# Notes on the methyl-loss front in a porous film

## Premises and conventions

I treat a porous organosilicate film whose surface, the mouth, lies at $x=0$. Radicals enter there and diffuse inward. The zone $0<x<X(t)$ has lost its methyl groups; beyond $X$ the methyl density still has its initial value $N$.

- Both $N$ and the radical density $c$ are counted per volume of film, pores and skeleton together. If $n$ is the density in the pore gas and $\phi$ the porosity, then $c=\phi n$.
- The flux per area of film is $j=-D\,\partial c/\partial x$. This defines $D$.
- In the damaged zone radicals recombine by a first-order process: the number lost per film volume and time is $kc$.
- At the front a radical reacts at once, so $c(X)=0$. Each reaction uses one radical and removes one methyl group.
- $D$, $k$, $N$ and the mouth density $c_0$ are constant, and $X(0)=0$.

Two scales follow from these quantities:

$$L=\sqrt{D/k},\qquad t_*=\frac{N}{k c_0}.$$

I write $\xi=X/L$ for the scaled depth and $\tau=t/t_*=kc_0t/N$ for the scaled time.

## Problem 1. What reaches the front?

Hold the front at depth $X$ and let the radical profile be steady. Find the profile, the flux at the front, and the share of entering radicals that reaches it.

**Solution.** Diffusion must balance recombination:

$$D\frac{d^2c}{dx^2}=kc,\qquad c(0)=c_0,\qquad c(X)=0.$$

The solutions of the equation are combinations of $e^{x/L}$ and $e^{-x/L}$. The combination that vanishes at $X$ is proportional to $\sinh[(X-x)/L]$, and the mouth condition fixes its factor:

$$c(x)=c_0\,\frac{\sinh[(X-x)/L]}{\sinh(X/L)}.$$

I differentiate and take the flux at the two ends:

$$j(X)=\frac{Dc_0}{L\sinh(X/L)},\qquad j(0)=\frac{Dc_0}{L}\,\frac{\cosh(X/L)}{\sinh(X/L)}.$$

Their ratio is the share that arrives:

$$\frac{j(X)}{j(0)}=\frac{1}{\cosh(X/L)}.$$

The rest must recombine on the way. To check this, I integrate the loss over the zone:

$$k\int_0^X c\,dx=kc_0L\tanh\frac{X}{2L}.$$

Since $kL=D/L$ and $(\cosh\xi-1)/\sinh\xi=\tanh(\xi/2)$, this equals $j(0)-j(X)$. The radical budget closes.

For $X\ll L$ the front flux tends to $Dc_0/X$, the flux through a layer without recombination. For $X\gg L$ it tends to $(2Dc_0/L)\,e^{-X/L}$. That exponential will turn the advance logarithmic.

## Problem 2. How does the front move?

Let the front advance while the profile at each moment is the steady one for the current depth. Find $X(t)$, and the number of radicals spent per methyl group removed.

**Solution.** An advance $dX$ removes $N\,dX$ methyl groups per area. In the time $dt$ the front receives $j(X)\,dt$ radicals per area. One radical per methyl group gives

$$N\frac{dX}{dt}=\frac{Dc_0}{L\sinh(X/L)}.$$

I separate the variables and integrate from $X=0$ at $t=0$:

$$\int_0^X\sinh\frac{X'}{L}\,dX'=L\left(\cosh\frac XL-1\right)=\frac{Dc_0}{NL}\,t.$$

Division by $L$ and $D/L^2=k$ lead to the front law:

$$\boxed{\cosh\frac{X}{L}=1+\frac{kc_0t}{N}}$$

In scaled form it reads $\cosh\xi=1+\tau$, or, solved for the depth,

$$X=L\ln\!\left(1+\tau+\sqrt{\tau^2+2\tau}\right).$$

With Problem 1, the share of entering radicals that reaches the front is now a simple function of time:

$$\frac{j(X)}{j(0)}=\frac{1}{1+\tau}.$$

At $t=t_*$ half of the net radical flux into the film still reaches the front. This gives $t_*$ a direct meaning.

For the total number $Q$ of radicals that have entered per area, I use $j(0)\,dt=\cosh(X/L)\,j(X)\,dt=N\cosh(X/L)\,dX$. Hence

$$Q=N\int_0^X\cosh\frac{X'}{L}\,dX'=NL\sinh\frac XL.$$

The methyl groups removed per area number $NX$, so the cost is $Q/(NX)=\sinh\xi/\xi$ radicals per methyl group. It starts at one and grows with depth.

## Problem 3. Where is the parabola, and where the logarithm?

Find the early and late forms of the front law, show on which side of each the depth lies, and find the local exponent $p=d\ln X/d\ln t$.

**Solution.** *Early times.* For small $\xi$, $\cosh\xi-1=\xi^2/2+\xi^4/24+\dots$ Setting this equal to $\tau$ and solving order by order gives

$$\xi=\sqrt{2\tau}\left(1-\frac{\tau}{12}+\dots\right).$$

The leading term is the parabolic law

$$X_{\rm par}=\sqrt{\frac{2Dc_0t}{N}}.$$

The rate $k$ has dropped out, as it must when radicals cross the zone without recombining.

*Late times.* For large $\tau$ the square root in the solved form expands as $\tau+1-1/(2\tau)+\dots$, so

$$\xi=\ln(2\tau)+\frac1\tau+\dots$$

The leading term is the logarithmic law

$$X_{\log}=L\ln\frac{2kc_0t}{N}.$$

*Bounds.* All terms in the series of $\cosh\xi$ are positive, so $\tau>\xi^2/2$ for $\xi>0$. Also $\sqrt{\tau^2+2\tau}>\tau$. Together these give, for every $t>0$,

$$X_{\log}<X<X_{\rm par}.$$

*Local exponent.* From $\sinh\xi\,d\xi=d\tau$ I get

$$p=\frac{\tau}{\xi}\frac{d\xi}{d\tau}=\frac{\cosh\xi-1}{\xi\sinh\xi}=\frac{\tanh(\xi/2)}{\xi}.$$

Since $\tanh u<u$ for $u>0$, $p$ stays below $1/2$. With $u=\xi/2$, the derivative of $\tanh u/u$ is $(2u-\sinh2u)/(2u^2\cosh^2u)$, which is negative. The exponent therefore falls steadily from $1/2$ toward zero as the front deepens.

On a logarithmic time axis the slope is

$$\frac{dX}{d\ln t}=L\sqrt{\frac{\tau}{\tau+2}}.$$

It rises toward $L$. In the late regime each factor $e$ in time thus adds one length $L$ to the depth.

The scaled time $\tau$ runs along a logarithmic axis in the plot, which shows the scaled depth $\xi=X/L$ from the front law and from its two limiting laws; in this form no other parameter remains. The depth follows the parabola at first, then bends away from it and approaches the straight line of the logarithmic law from above. At early times that line gives negative depths, so there it serves only as a lower bound.

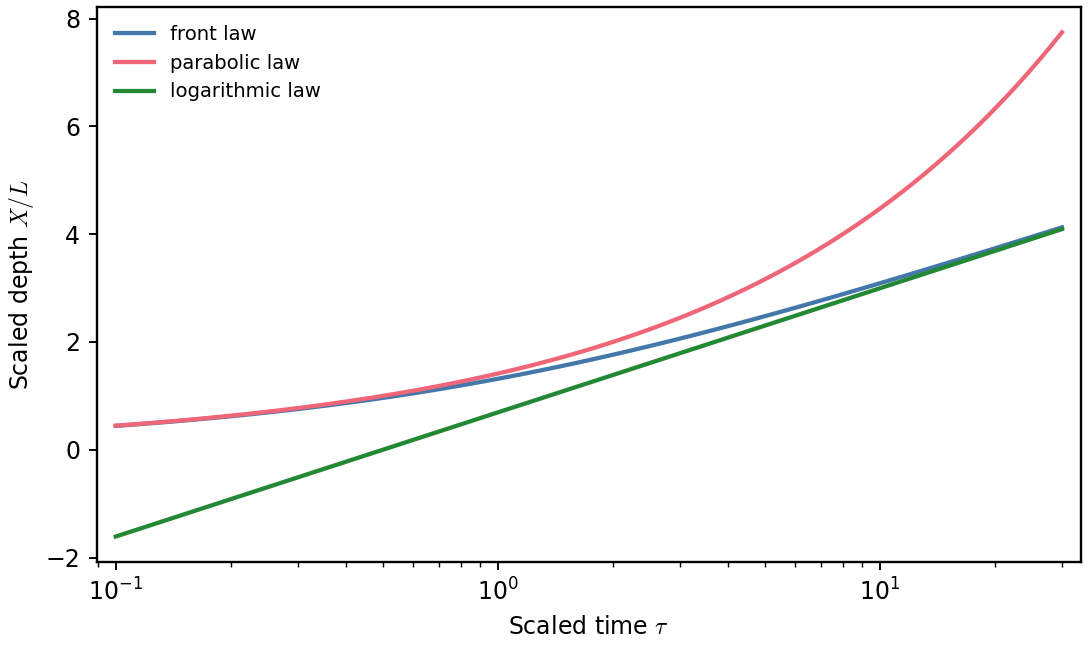

## Problem 4. What does the steady profile cost?

Drop the steady-profile premise of Problem 2. Bound the error it makes in $X$.

**Solution.** The radicals now obey

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2}-kc,\qquad N\frac{dX}{dt}=-D\left.\frac{\partial c}{\partial x}\right|_{X},$$

with $c(0,t)=c_0$ and $c(X,t)=0$. I multiply the first equation by $\sinh(x/L)$, which satisfies $D\,d^2/dx^2=k$ and vanishes at the mouth, and integrate over the zone. Two integrations by parts cancel the volume terms and leave

$$\frac{d}{dt}\int_0^Xc\sinh\frac xL\,dx=D\left.\frac{\partial c}{\partial x}\right|_X\sinh\frac XL+\frac{Dc_0}{L}.$$

The moving upper limit adds nothing on the left because $c(X,t)=0$. I replace the front gradient by $-N\,dX/dt$, integrate in time from zero depth, and divide by $L$:

$$N(\cosh\xi-1)+\frac1L\int_0^Xc\sinh\frac xL\,dx=kc_0t.$$

The extra term is a weighted count of radicals stored in the film. By the maximum principle $0\le c\le c_0$, so this term lies between zero and $c_0(\cosh\xi-1)$. Therefore

$$\frac{kc_0t}{N+c_0}\le\cosh\frac XL-1\le\frac{kc_0t}{N}.$$

The front law of Problem 2 is the upper bound. The lower bound is the same law with time shortened by the factor $1/(1+c_0/N)$. Since $p<1/2$, a change of time by a factor changes the depth by at most the square root of that factor. The front law thus overestimates $X$ by at most a relative amount

$$\sqrt{1+c_0/N}-1\le\frac{c_0}{2N}.$$

*A check at $k=0$.* Multiplying the balance by $L^2=D/k$ and letting $L\to\infty$ at fixed $D$ gives

$$\frac{NX^2}{2}+\int_0^Xcx\,dx=Dc_0t.$$

Here a similarity solution exists:

$$c=c_0\left[1-\frac{\operatorname{erf}\!\big(x/(2\sqrt{Dt})\big)}{\operatorname{erf}\lambda}\right],\qquad X=2\lambda\sqrt{Dt}.$$

Its front balance requires

$$\sqrt\pi\,\lambda e^{\lambda^2}\operatorname{erf}\lambda=\frac{c_0}{N}.$$

I choose a deliberately large ratio, $c_0/N=1/2$. The root is $\lambda=$ 0.465, so $X^2/(Dt)=$ 0.864. The bounds for this ratio are $2/3$ and $1$, and the value lies between them.

## Problem 5. Thirty seconds of carbon dioxide ashing

A resist is ashed in a carbon dioxide plasma at low radical density for 30 s. Take atomic oxygen as the radical. How deep does the methyl-loss front go into a porous organosilicate film, and which regime has it reached?

**Solution.** I use a model film, and the following parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Radical density in the pore gas at the mouth | 10¹³ cm⁻³ |
| Porosity $\phi$ | 0.3 |
| Methyl density $N$ | 5 × 10²¹ cm⁻³ |
| Diffusivity $D$ | 10⁻³ cm²/s |
| Recombination rate $k$ | 10⁸ s⁻¹ |
| Film thickness | 200 nm |

The depths below are therefore results of this model.

First I convert the pore-gas density to film volume: $c_0=\phi n_0=$ 3.00 × 10¹² cm⁻³. The scales are then

- $L=\sqrt{D/k}=$ 31.6 nm,
- $t_*=N/(kc_0)=$ 16.7 s.

The ashing time exceeds $t_*$, with $\tau=$ 1.80. The front law gives

$$X=L\,\operatorname{arcosh}(1+\tau),$$

which is **53.4 nm**. This is less than the film thickness, so the front has not met the bottom of the film and the premises hold for the whole step.

To see the change of regime, I evaluate two earlier times as well:

| Time (s) | Depth $X$ (nm) | Parabolic law (nm) | Exponent $p$ | Share reaching front |
|---|---|---|---|---|
| 3 | 18.7 | 19.0 | 0.486 | 0.847 |
| 10 | 33.1 | 34.6 | 0.459 | 0.625 |
| 30 | 53.4 | 60 | 0.407 | 0.357 |

At the end of the step the logarithmic law gives 40.5 nm. The depth lies between the two limiting laws, as Problem 3 requires: the front is in the crossover. Its slope on a logarithmic time axis is 0.688 of the late-time value $L$.

The radical budget shows the same change. Over the full step 4.14 × 10¹⁶ radicals per cm² enter the film and 2.67 × 10¹⁶ methyl groups per cm² are lost. That is 1.55 radicals per methyl group.

The low radical density also settles the steady-profile question. By Problem 4 the relative overestimate of the depth is at most $c_0/(2N)=$ 3.0 × 10⁻¹⁰.

Finally, I ask what a still lower density would gain. The front law contains $c_0$ and $t$ through their product, so halving the density at fixed time acts like halving the time. The depth becomes 39.8 nm, which is 0.744 of the former value. The parabolic law would promise a reduction to 0.707. Recombination already protects the deeper film, so a cut in radical density buys less than the parabola suggests.